# Hosemann's one-dimensional paracrystal: how the 002 and 004 layer reflections respond

## Result

A stack of identical, parallel carbon layers has independent Gaussian spacings with mean $d$ and variance $\sigma^2$. Let $g=\sigma/d$, and let $Q=2\pi/(\text{period})$ be the scattering vector along the layer normal. For an infinite stack and $Q\neq0$, the structure factor per layer is

$$S(Q)=\mathrm{Re}\,\frac{1+F}{1-F}=\frac{1-|F|^2}{1-2|F|\cos Qd+|F|^2},\qquad F=e^{iQd-a},\quad a=\tfrac12Q^2\sigma^2 .$$

Peak $n$ lies at $Q_n=2\pi n/d$, where $a$ has the value $a_n=2\pi^2n^2g^2$. To leading order in small $a_n$, its half width at half maximum is

$$w_n=\frac{a_n}{d}=\frac{2\pi^2n^2g^2}{d}.$$

The value at the peak position and the limit at small $Q$ are

$$S(Q_n)=\coth\frac{a_n}{2},\qquad S(0^+)=g^2 .$$

The indices refer to a cell two layers high, so 002 is $n=1$ and 004 is $n=2$. The random in-plane shifts and rotations of turbostratic layers do not enter, because $Q$ has no in-plane component.

## Question

A model stack has an assumed mean spacing of 0.35 nm and an assumed spread $\sigma$ of 0.01 nm. How do the widths, the peak values and $S(0^+)$ respond to each of these changes, made one at a time?

- **A.** $\sigma$ rises to 0.012 nm at fixed $d$.
- **B.** $d$ shrinks to 0.34 nm at fixed $\sigma$.
- **C.** $d$ shrinks to 0.34 nm at fixed $g$.
- **D.** The spread of a single spacing stays the same, but it now comes from independent displacements of the layers about a perfect lattice.

## Prediction by reasoning

The correlation between layers $m$ spacings apart is $F^m$. At peak $n$ its modulus is $e^{-ma_n}$, so it falls to $1/e$ after $1/a_n$ layers, which is a distance $d/a_n$. The width $w_n$ is the inverse of this distance.

**A.** A larger $\sigma$ adds more phase error per spacing. Coherence ends sooner and both peaks broaden as $\sigma^2$. The area of each peak is $2\pi/d$ to leading order, so the peak values fall as $\sigma^{-2}$. $S(0^+)$ rises as $\sigma^2$. The 004 peak stays four times as wide as 002.

**B.** Closer layers move the peaks to larger $Q$, where the same $\sigma$ gives a larger phase error. The number of coherent layers falls as $d^2$, and each layer spans less distance. The widths therefore grow as $d^{-3}$ when $d$ shrinks. The peak values fall as $d^2$, and $S(0^+)$ rises as $d^{-2}$.

**C.** At fixed $g$, $S$ depends on $Q$ through the product $Qd$ alone. The whole pattern stretches along $Q$ by the inverse ratio of the spacings. Widths grow as $1/d$, while the peak values and $S(0^+)$ do not change.

**D.** In the paracrystal the distance between layers $m$ spacings apart has variance $m\sigma^2$. With independent displacements it has variance $\sigma^2$ for every $m\ge1$, so coherence does not decay with distance. The broadening vanishes, and so does $S(0^+)$. The disorder lowers the weight of the sharp peaks instead.

## Prediction by calculation

The widths below follow from $w_n=a_n/d$, and the peak values from $\coth(a_n/2)$.

| Case | $w_1$ (002), nm⁻¹ | $w_2$ (004), nm⁻¹ | $S(Q_2)$ | $S(0^+)$ |
|---|---|---|---|---|
| Start | 0.0460 | 0.184 | 31.0 | 8.16 × 10⁻⁴ |
| A | 0.0663 | 0.265 | 21.6 | 0.00118 |
| B | 0.0502 | 0.201 | 29.3 | 8.65 × 10⁻⁴ |
| C | 0.0474 | 0.190 | 31.0 | 8.16 × 10⁻⁴ |
| D | 0 | 0 | grows with layer number | 0 |

- **A** broadens both reflections by 44.0 % and lowers $S(Q_2)$ by 30.5 %.
- **B** broadens them by 9.09 % and raises $S(0^+)$ by 5.97 %.
- **C** broadens them by 2.94 %. The same contraction thus has a smaller effect when the spread shrinks along with the spacing.
- **D** leaves a sharp 004 peak with the fraction $e^{-a_2}$, or 0.938, of the area $2\pi/d$. The diffuse level at that position is $1-e^{-a_2}$, or 0.0624.

As a check on the starting width of 004, solving $S(Q)=S(Q_2)/2$ numerically on the high-$Q$ side gives a half width of 0.184 nm⁻¹.

The offset $Q-Q_2$ is measured from each stack's own 004 position, so that the peak shapes $S(Q)$ can be compared directly. The starting stack has $d$ = 0.35 nm and $\sigma$ = 0.01 nm; A changes only $\sigma$, to 0.012 nm, and B only $d$, to 0.34 nm. Both changes make the peak lower and broader, A much more than B.

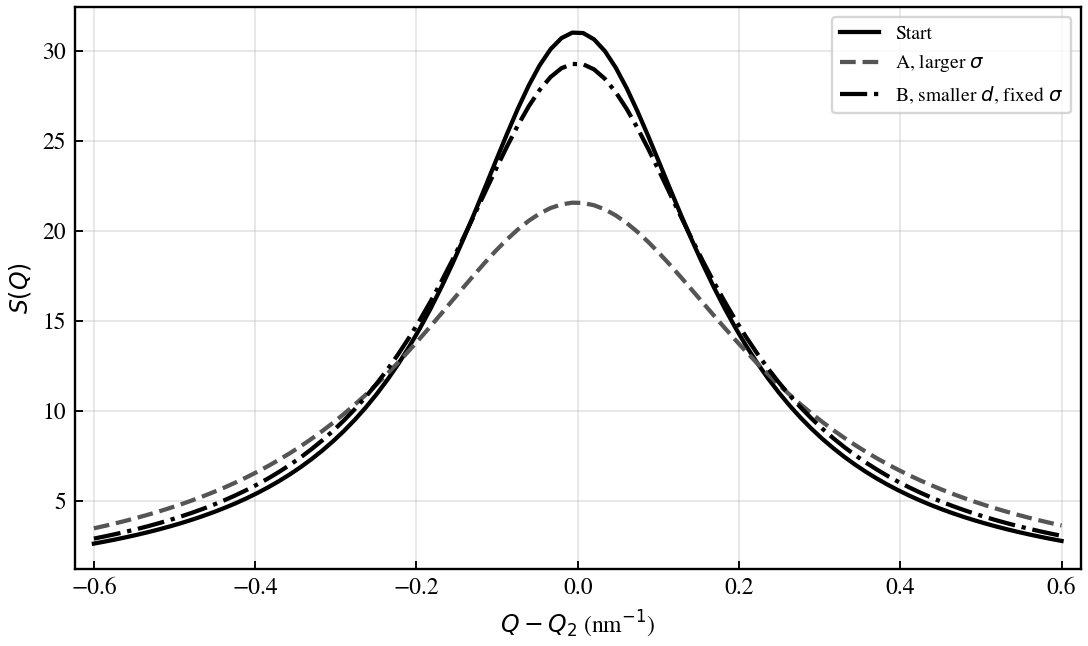

## Proof

**Structure factor.** For $N$ layers at positions $x_j$, define $S_N=N^{-1}\langle|\sum_j e^{iQx_j}|^2\rangle$. The distance between layers $m$ spacings apart is a sum of $m$ independent spacings, so its phase factor averages to $F^m$. The Gaussian average over one spacing is $F=e^{iQd-Q^2\sigma^2/2}$. Counting the pairs gives

$$S_N=1+2\,\mathrm{Re}\sum_{m=1}^{N-1}\Big(1-\frac mN\Big)F^m .$$

For $Q\ne0$, $|F|<1$, and the limit $N\to\infty$ is $1+2\,\mathrm{Re}[F/(1-F)]=\mathrm{Re}[(1+F)/(1-F)]$. Multiplying numerator and denominator by $1-F^*$ gives the second form of the result. Dividing both by $2|F|$, with $|F|=e^{-a}$, gives

$$S(Q)=\frac{\sinh a}{\cosh a-\cos Qd}.$$

**Peak value and width.** At $Q_n$ the cosine is 1, so $S(Q_n)=\sinh a_n/(\cosh a_n-1)=\coth(a_n/2)$. Near the peak write $Qd=2\pi n+a_nt$ with $n\geq1$ and $t$ fixed. As $g\to0$, $a/a_n\to1$, and the denominator divided by $a_n^2$ tends to $(1+t^2)/2$. Hence

$$\frac{a_n}{2}\,S\;\to\;\frac{1}{1+t^2}.$$

This Lorentzian reaches half its maximum at $t=\pm1$, that is, at $Q-Q_n=\pm a_n/d$. Its height is $2/a_n$ and its half width is $a_n/d$, so its area is $\pi(2/a_n)(a_n/d)=2\pi/d$.

**Small $Q$.** With $N\to\infty$ taken first, let $Q\to0$. The numerator tends to $Q^2\sigma^2/2$ and the denominator to $Q^2d^2/2$, to leading order. Their ratio is $g^2$.

**Independent displacements.** Let $x_j=jd+u_j$, with independent Gaussian $u_j$ of variance $\sigma^2/2$. Each single spacing then has variance $\sigma^2$, as before. Every pair of different layers acquires the same factor $e^{-Q^2\sigma^2/2}=e^{-a}$, and the pair sum becomes

$$S_N=1-e^{-a}+e^{-a}\,\frac{\sin^2(NQd/2)}{N\sin^2(Qd/2)} .$$

The last fraction has its first zeros at $Q_n\pm2\pi/(Nd)$, whatever $\sigma$ and $n$ are. Its area per period is $2\pi/d$, and it contracts onto $Q_n$ as $N\to\infty$. The peak therefore becomes sharp with area $(2\pi/d)e^{-a_n}$. Between the peaks $1-e^{-a}$ remains, which tends to 0 as $Q\to0$.